Dear colleague,

The first estimate below, for the fifth harmonic in your copper absorption scan, is **wrong**: it gives every electron the nominal energy and a path along the axis.

**Device and beam.** The period is $\lambda_u=$ 20 mm, the electron energy 3 GeV and the set photon energy $E=$ 9 keV, so $\lambda=hc/E=$ 1.38 Å. I assume $N=$ 100 periods, hence $L=N\lambda_u=$ 2.00 m. The assumed electron beam is Gaussian, round and uncorrelated, with relative rms energy spread $\sigma_\delta=$ 0.001, emittance $\varepsilon=$ 0.15 nm rad in each plane and a waist with $\beta=$ 3 m at the device centre. Its rms divergence is $\sigma'=\sqrt{\varepsilon/\beta}=$ 7.07 µrad.

**Undulator equation.** In a sinusoidal planar field of peak $B$ the electron's slope has amplitude $K/\gamma$, with $K=eB\lambda_u/(2\pi m_ec)$. Its mean forward speed is $\bar v_z=c[1-(1+K^2/2)/(2\gamma^2)]$. Per period, light at angle $\theta$ gains $\lambda_u(c/\bar v_z-\cos\theta)$ on the electron. Setting this to $n\lambda_n$ gives, for $\gamma\gg1$ and $\theta\ll1$,

$$\lambda_n=\frac{\lambda_u}{2n\gamma^2}\left(1+\frac{K^2}{2}+\gamma^2\theta^2\right).$$

On axis, successive half-periods have opposite transverse velocity and a phase step $n\pi$. Their sum carries $1-(-1)^n$, which leaves odd $n$. For $n=$ 5 your photon energy needs $K=$ 1.66, or $B=$ 0.888 T.

## The wrong attempt

Let $\eta$ be the relative photon-energy offset from the on-axis harmonic and $g=\gamma^2/(1+K^2/2)$. For $N\gg1$, near resonance and with a constant prefactor, one electron gives in the far field

$$S=\frac{\sin^2x}{x^2},\qquad x=\pi nN(\eta+g\theta^2),\qquad nNg=\frac{L}{2\lambda}.$$

I define the effective width as the integral over $\eta$ on axis divided by the height at $\eta=\theta=0$, and the effective solid angle as the integral over angle at $\eta=0$ divided by the same height. They are

$$w_0=\frac1{nN},\qquad \Omega_0=\frac{\pi\lambda}{L},$$

so the cone has effective half-angle $\sqrt{\lambda/L}$.

Wrong conclusion: the beam's line is 18.0 eV wide, its cone has half-angle 8.30 µrad, and all its flux is coherent.

## The symptom

Since $\lambda_n\propto\gamma^{-2}$, an electron with relative energy offset $\delta$ has its line shifted by $2\delta$. At $\delta=\sigma_\delta$ the shift is 0.200 %, equal to the whole claimed width. That electron sends nothing along its own axis at $\eta=0$, because $x=-\pi$ there. The claimed width shrinks as $1/n$, while the shift does not depend on $n$.

## The faulty line

It is $\langle S\rangle_{\rm beam}=S_{\rm one\ electron}$. The average must run over energies and directions.

## The mended derivation

On axis, an electron travelling at angle $\theta$ is seen at angle $\theta$. To first order in the offsets,

$$x=\pi nN(\eta+g\theta^2-2\delta).$$

Use $\sin^2x/x^2=\int_0^1 2(1-s)\cos(2xs)\,ds$ and set $\eta=0$. The Gaussian energies contribute $e^{-b^2s^2/2}$. For a round Gaussian beam $\theta^2/(2\sigma'^2)$ is exponentially distributed, which contributes $\mathrm{Re}\,(1-ias)^{-1}$. Hence the height falls from 1 to

$$S_0=\int_0^1\frac{2(1-s)\,e^{-b^2s^2/2}}{1+a^2s^2}\,ds,\qquad b=4\pi nN\sigma_\delta,\quad a=\frac{2\pi L\sigma'^2}{\lambda}.$$

Here $b=$ 6.28, $a=$ 4.56 and $S_0=$ 0.270. At fixed $N$, $b$ grows in proportion to $n$.

One electron's on-axis line is sharper and taller than the same line averaged over the beam, plotted here against the photon-energy offset $\eta E$ for the fifth harmonic with $N=$ 100, $\sigma_\delta=$ 0.001 and $\sigma'=$ 7.07 µrad. The averaged line peaks below the on-axis harmonic energy and has its longer tail on that side. At $\eta=0$ its height is $S_0=$ 0.270.

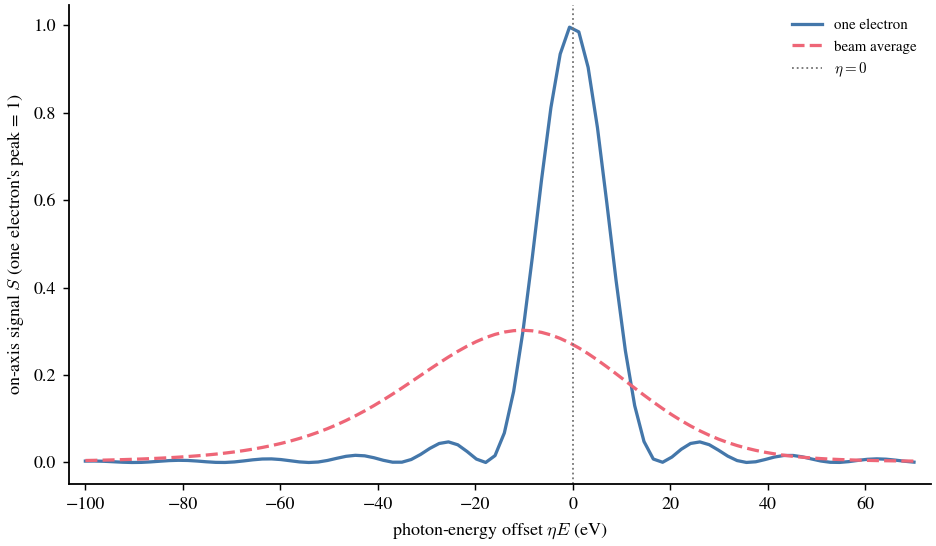

Both integrals keep their values. Shifting a line preserves its area, and tilting an electron preserves its angle-integrated flux. At $\eta=0$, an offset $+\delta$ with $\delta>0$ adds to the angular integral what $-\delta$ removes, since $S$ is even in $x$, so the symmetric energy average leaves this integral unchanged. Therefore

$$w=\frac{1}{nN S_0},\qquad \Omega=\frac{\pi\lambda}{L S_0},\qquad \theta_{\rm eff}=\sqrt{\frac{\lambda}{L S_0}}.$$

**Coherent flux.** Model the light as a round Gaussian beam of flux $\Phi$, with rms size $\Sigma$ and divergence $\Sigma'$ in each plane. Its brilliance is $\mathcal B=\Phi/(4\pi^2\Sigma^2\Sigma'^2)$. A coherent Gaussian mode has $\Sigma\Sigma'=\lambda/(4\pi)$, so $\Phi_{\rm coh}=\mathcal B\lambda^2/4$. Electron and single-electron light widths add in quadrature, and the latter have a product of at least $\lambda/(4\pi)$, also after averaging over electron energy. The Cauchy–Schwarz inequality then gives $\Sigma\Sigma'\ge\varepsilon+\lambda/(4\pi)$ and

$$\frac{\Phi_{\rm coh}}{\Phi}\le\left(1+\frac{4\pi\varepsilon}{\lambda}\right)^{-2}.$$

## Size of the error

| Quantity | Wrong | Mended |
|---|---|---|
| Effective width (eV) | 18.0 | 66.7 |
| Effective half-angle (µrad) | 8.30 | 16.0 |
| Coherent fraction (%) | 100 | at most 0.464 |

For this model beam, the wrong attempt makes the width and the solid angle too small by a factor of 3.71, and the coherent flux too large by a factor of at least 216.